Circularly polarised light tuned just above the gap of bulk, unstrained p-type GaAs creates spin-polarised electrons. If the holes lose their spin at once, rate equations for steady pumping give the circular polarisation of the luminescence as

$$P_c=\frac{25\,\%}{1+1/x},\qquad x=\frac{\tau_s}{\tau},$$

where $\tau_s$ is the relaxation time of the net electron spin and $\tau$ the electron lifetime. When one time is much shorter than the other, a simpler expression will do. Panel (b) shows how much shorter it must be.

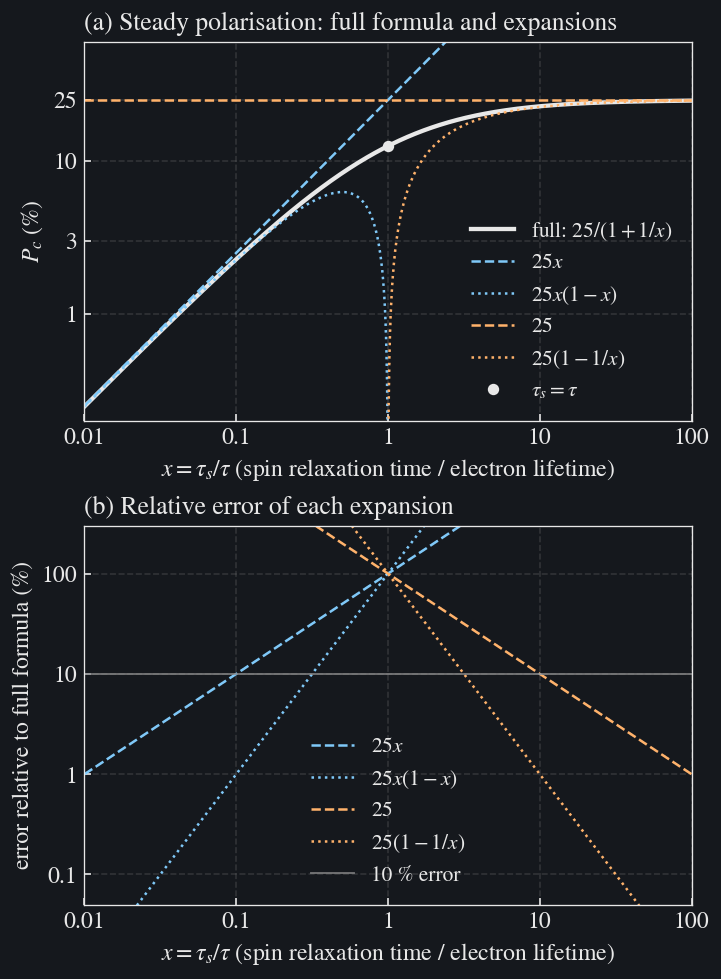

Follow the two dashed lines down to the 10 % level. The proportional law $25x$ is good to 10 % for $x\le 0.1$, and the constant 25 for $x\ge 10$. Between them lie two decades that neither covers. The dotted lines, with one more term each, meet the same level closer to the centre; read off where, and you will find the uncovered stretch cut to a single decade.

Further terms narrow it but never close it. On the left, the relative error after $n$ terms has magnitude $x^n$; on the right, $x^{-n}$. Each added term therefore steepens the line while leaving it pinned to the point where all four cross. Around equal times, keep the full formula.